## Potential fluctuations from segregated dopants: from one ion to a random sheet

A sheet of ionized boron beneath a platinum silicide contact lowers the barrier for holes. Since the ions sit at random lateral positions, the lowering varies from point to point. The smallest model of this variation is one ion, placed at random on a disc, together with its image in the metal.

### Premises and conventions

The silicide is modelled as a perfect, grounded metal filling $z<0$. The silicon fills $z>0$ and has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Each boron ion is a fixed point charge $-q$, with $q>0$, in the plane $z=d$. There is no screening other than that by the metal and by $\varepsilon$. We use SI units and observe the potential at a depth $z>d$.

Let $\phi$ be the potential due to the dopants and the charge they induce on the metal. It shifts the valence band edge by $-q\phi$, so the local hole barrier $E_F-E_V$ changes by $+q\phi$. A negative $\phi$ lowers the barrier, and a standard deviation $\sigma$ of the potential gives the barrier a standard deviation $q\sigma$.

An image charge $+q$ at depth $-d$ keeps the metal at zero potential. An ion at lateral distance $\rho$ from the observation point therefore contributes

$$
v(\rho)=-\frac{q}{4\pi\varepsilon}\left(\frac1{r_1}-\frac1{r_2}\right),\qquad
r_{1}=\sqrt{\rho^2+(z-d)^2},\quad r_{2}=\sqrt{\rho^2+(z+d)^2}.
\tag{1}
$$

### One ion on a disc

Place a single ion with uniform probability on a disc of radius $R$ and area $A=\pi R^2$ in the dopant plane, and observe on the axis of the disc. The moments of the potential are

$$
\langle v^n\rangle=\frac{2\pi}{A}\int_0^R v^n\rho\,d\rho .
$$

Because $dr_i/d\rho=\rho/r_i$, the integrands for $n=1$ and $n=2$ are total derivatives:

$$
\rho\left(\frac1{r_1}-\frac1{r_2}\right)=\frac{d}{d\rho}(r_1-r_2),\qquad
\rho\left(\frac1{r_1}-\frac1{r_2}\right)^2=\frac{d}{d\rho}\ln\frac{4r_1r_2}{(r_1+r_2)^2}.
\tag{2}
$$

The values at the rim can be written with one parameter,

$$
\eta=\frac{2z}{r_1(R)+r_2(R)},
$$

which falls from 1 at $R=0$ toward zero as $z/R$ for large $R$. From $r_2^2-r_1^2=4zd$ it follows that, at the rim,

$$
r_2-r_1=2d\eta,\qquad \frac{4r_1r_2}{(r_1+r_2)^2}=1-\frac{d^2\eta^4}{z^2}.
$$

The values at the centre follow on setting $\eta=1$. Hence

$$
\langle v\rangle=-\frac{qd}{\varepsilon A}(1-\eta),\qquad
\langle v^2\rangle=\frac{q^2}{8\pi\varepsilon^2A}\ln\frac{z^2-d^2\eta^4}{z^2-d^2}.
\tag{3}
$$

The variance of the one-ion model is $\langle v^2\rangle-\langle v\rangle^2$.

The image keeps $A\langle v^2\rangle$ finite as the disc grows, since $1/r_1-1/r_2$ decays as $2zd/\rho^3$. Without the image the integral would be $\int_0^R\rho\,d\rho/r_1^2=\tfrac12\ln[1+R^2/(z-d)^2]$, which grows without bound.

### From one ion to a sheet

Now place $N$ ions independently on the disc, at a density $N_s=N/A$. Means and variances of independent contributions add, so the one-ion solution solves this problem too. Define the scales

$$
V_0=\frac{qN_sd}{\varepsilon},\qquad \sigma_0^2=\frac{q^2N_s}{8\pi\varepsilon^2}.
$$

Multiplying the one-ion mean and variance by $N$ gives

$$
\bar\phi_N=-V_0(1-\eta),\qquad
\sigma_N^2=\sigma_0^2\left[\ln\frac{z^2-d^2\eta^4}{z^2-d^2}-\frac{8d^2}{R^2}(1-\eta)^2\right].
\tag{4}
$$

The second term in the bracket comes from holding the number of ions fixed. If the number is instead Poisson distributed, with mean and variance both equal to $N$, the law of total variance adds $N\langle v\rangle^2$ and cancels that term:

$$
\sigma_P^2=N\langle v^2\rangle=\sigma_0^2\ln\frac{z^2-d^2\eta^4}{z^2-d^2}.
\tag{5}
$$

Let $R\to\infty$ at fixed $N_s$. Then $\eta\to0$, the mean tends to $-V_0$, and both variances tend to

$$
\boxed{\;\sigma^2=\frac{q^2N_s}{8\pi\varepsilon^2}\,\ln\frac{z^2}{z^2-d^2}\;}\qquad(z>d).
\tag{6}
$$

We write $L$ for the logarithm in Eq. (6). Since $0<\eta<1$, a finite disc has $\sigma_N<\sigma_P<\sigma$. The missing outer ions reduce the variance by a term of order $R^{-4}$, and the fixed number reduces it by a term of order $R^{-2}$. To leading order in $1/N$, therefore,

$$
\frac{\sigma_N^2}{\sigma^2}\simeq1-\frac{8\pi N_sd^2}{L}\,\frac1N .
\tag{7}
$$

### Comparison with the general statement

The general statement concerns an infinite sheet whose areal density $N_s+\delta n$ has uncorrelated fluctuations,

$$
\langle\delta n(\boldsymbol\rho)\,\delta n(\boldsymbol\rho')\rangle=N_s\,\delta(\boldsymbol\rho-\boldsymbol\rho').
$$

Its power spectrum equals $N_s$ at every lateral wave vector $\mathbf k$. For one Fourier component, Poisson's equation reads

$$
\phi_k''-k^2\phi_k=\frac{q}{\varepsilon}\,\delta n_k\,\delta(z-d).
$$

The solution that vanishes at the metal and decays in the silicon is $\phi_k=-q\,\delta n_k\,g_k$, with

$$
g_k=\frac{e^{-kd}\sinh kz}{\varepsilon k}\quad(z<d),\qquad
g_k=\frac{e^{-kz}\sinh kd}{\varepsilon k}\quad(z>d).
$$

This function is continuous at $z=d$, where its slope jumps by $-1/\varepsilon$. For $z>d$ its limit at $k\to0$ is $d/\varepsilon$, which reproduces the mean $-V_0$. The variance is

$$
\sigma^2=q^2N_s\int\frac{d^2k}{(2\pi)^2}\,g_k^2
=\sigma_0^2\int_0^\infty\frac{dk}{k}\left[e^{-2k(z-d)}-2e^{-2kz}+e^{-2k(z+d)}\right].
$$

Frullani's formula, $\int_0^\infty(e^{-ak}-e^{-bk})\,dk/k=\ln(b/a)$ for positive $a$ and $b$, turns the last integral into $\ln[z/(z-d)]+\ln[z/(z+d)]=L$. This is Eq. (6) again. The variance of the uncorrelated sheet is thus $N_s$ times the area integral of the squared potential of one ion and its image.

### Numbers

For silicon we take the compiled static dielectric constant $\varepsilon_r$ = 11.7 (Ioffe Institute, 300 K). We assume a model sheet of density $N_s$ = 2 × 10¹³ cm$^{-2}$ at an assumed depth $d$ = 1 nm, and observe at $z$ = 2 nm. The results below belong to this model.

The scales are $V_0$ = 309 mV and $\sigma_0$ = 138 mV, and the logarithm is $L$ = 0.288. The infinite sheet lowers the local hole barrier by 309 meV on average, with a standard deviation of 74.0 meV. Equations (4) and (5) give the following values for finite discs of the same density.

| $N$ | $R$ (nm) | $-\bar\phi_N$ (mV) | $\sigma_N$ (mV) | $\sigma_N^2/\sigma^2$ | $\sigma_P^2/\sigma^2$ |
|---|---|---|---|---|---|
| 1 | 1.26 | 55.0 | 12.0 | 0.026 | 0.5780 |
| 10 | 3.99 | 173 | 47.9 | 0.418 | 0.9675 |
| 100 | 12.6 | 261 | 69.2 | 0.875 | 0.9995 |
| 1000 | 39.9 | 294 | 73.4 | 0.984 | 1.0000 |
| $\infty$ | $\infty$ | 309 | 74.0 | 1 | 1 |

The coefficient of $1/N$ in Eq. (7) is 17.5. On the smallest disc, one ion of random position gives less than a tenth of the sheet's variance. A Poisson number of ions with mean one on the same disc gives more than half. Most of the variance generated by this disc therefore comes from the fluctuating number of ions on it.

Compared with a Poisson number of ions, a fixed number needs a much larger disc to approach the variance of the infinite sheet. The plot shows $\sigma_P^2/\sigma^2$ and $\sigma_N^2/\sigma^2$ against $N$ at $N_s$ = 2 × 10¹³ cm$^{-2}$, $d$ = 1 nm and $z$ = 2 nm: at $N$ = 10 the first has reached 0.97, the second only 0.42. The leading-order form, Eq. (7), is drawn as zero where it would be negative and joins the fixed-number curve only for $N$ well above 17.5.

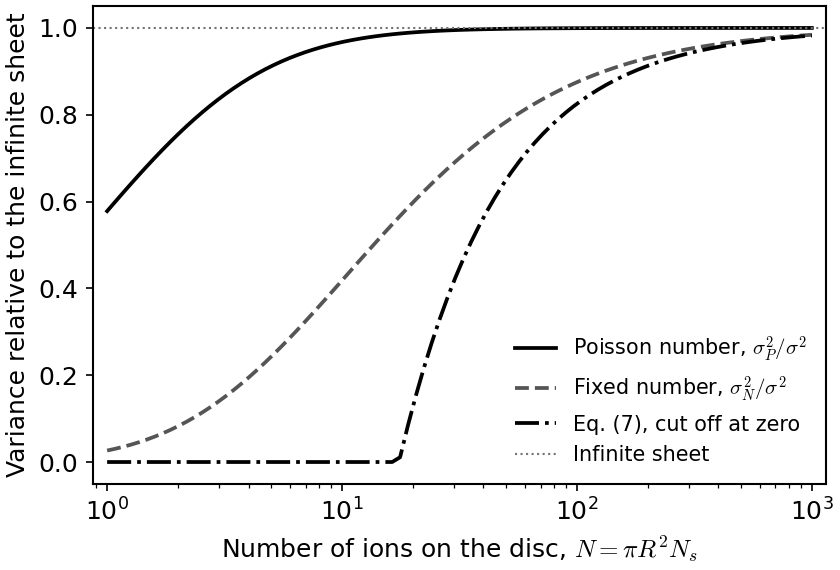

In a Poisson sheet, disjoint regions contribute independently, so Eq. (5) is the part of the variance generated within the radius $R$. Setting it equal to $\sigma^2/2$, and using $r_1=z/\eta-d\eta$ at the rim, gives

$$
\eta_{1/2}^2=\frac zd\left(1-\sqrt{1-\frac{d^2}{z^2}}\right)^{1/2},\qquad
R_{1/2}^2=(1-\eta_{1/2}^2)\left(\frac{z^2}{\eta_{1/2}^2}-d^2\right).
$$

Here $R_{1/2}$ = 1.09 nm. Half of the variance comes from a disc that holds 0.752 ions on average.

### Dependence on depth

For the infinite sheet the mean potential is $-V_0$ at all $z>d$, but its spread depends on $z$. Equation (6) diverges logarithmically as $z$ approaches the plane of point charges. For $z>d$ the logarithm has the expansion $L=d^2/z^2+d^4/(2z^4)+\cdots$, so that far from the sheet

$$
\frac{\sigma}{V_0}\simeq\frac{1}{z\sqrt{8\pi N_s}}\qquad(z\gg d).
$$

Eliminating $N_s$ from Eq. (6) in favour of the mean shift gives

$$
\sigma^2=\frac{qV_0}{8\pi\varepsilon}\,\frac Ld .
$$

All terms of the series for $L/d$ are positive and increase with $d$. At a given mean lowering and observation depth, a denser sheet closer to the metal therefore produces smaller fluctuations. Doubling $N_s$ and halving $d$ in the example keeps the mean lowering at 309 meV and reduces its standard deviation from 74.0 meV to 49.6 meV.